# Band weight at the surface and the decay of an edge state

Consider a semi-infinite Su–Schrieffer–Heeger chain of non-interacting electrons, with equal site energies and hoppings that alternate $t_1, t_2, t_1,\dots$ from the surface. For $t_1<t_2$ it has one edge state, at zero energy. The left panels stay on site 1 and add up the band states' weight there over energy. The right panels stay at zero energy and follow the edge state into the chain.

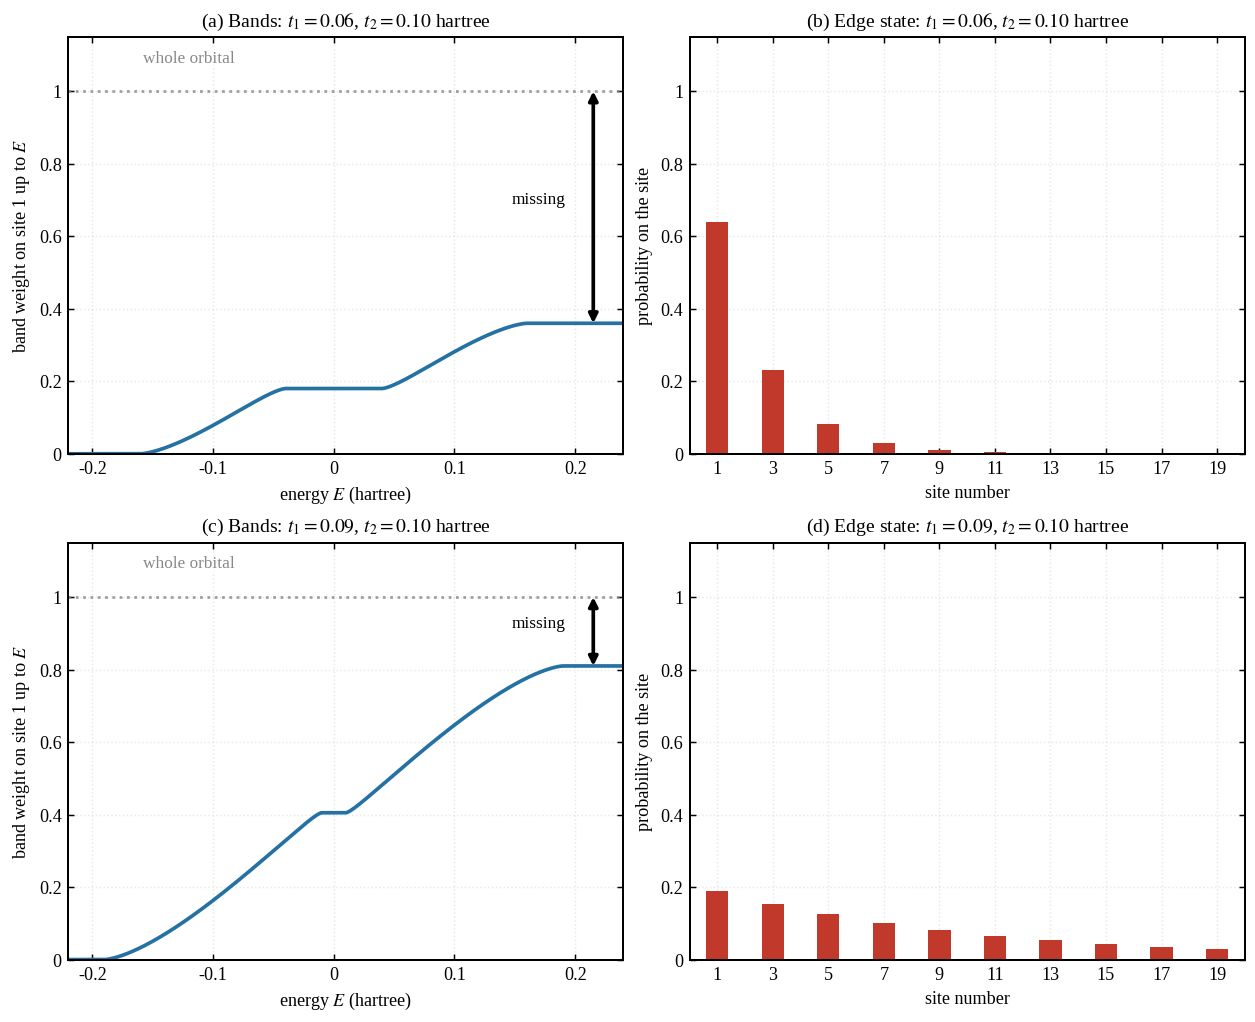

In the upper row, divide the second red bar by the first: $0.23/0.64\approx0.36$. Now find this number in panel (a): it is the height at which the blue curve ends. Repeat the comparison in the lower row, where both the final height and the bar ratio are much larger.

Two sum rules enforce the match. Let $r$ be the ratio of successive bars. The bars form a geometric series with sum one, so the first is $1-r$. Completeness requires the band and edge-state weights on site 1 to add up to one as well, which leaves

$$w_{\text{band}}=1-(1-r)=r=(t_1/t_2)^2 .$$

In this model, then, a normalized band spectrum taken on the surface site alone fixes how fast the edge state decays through sites that were never probed.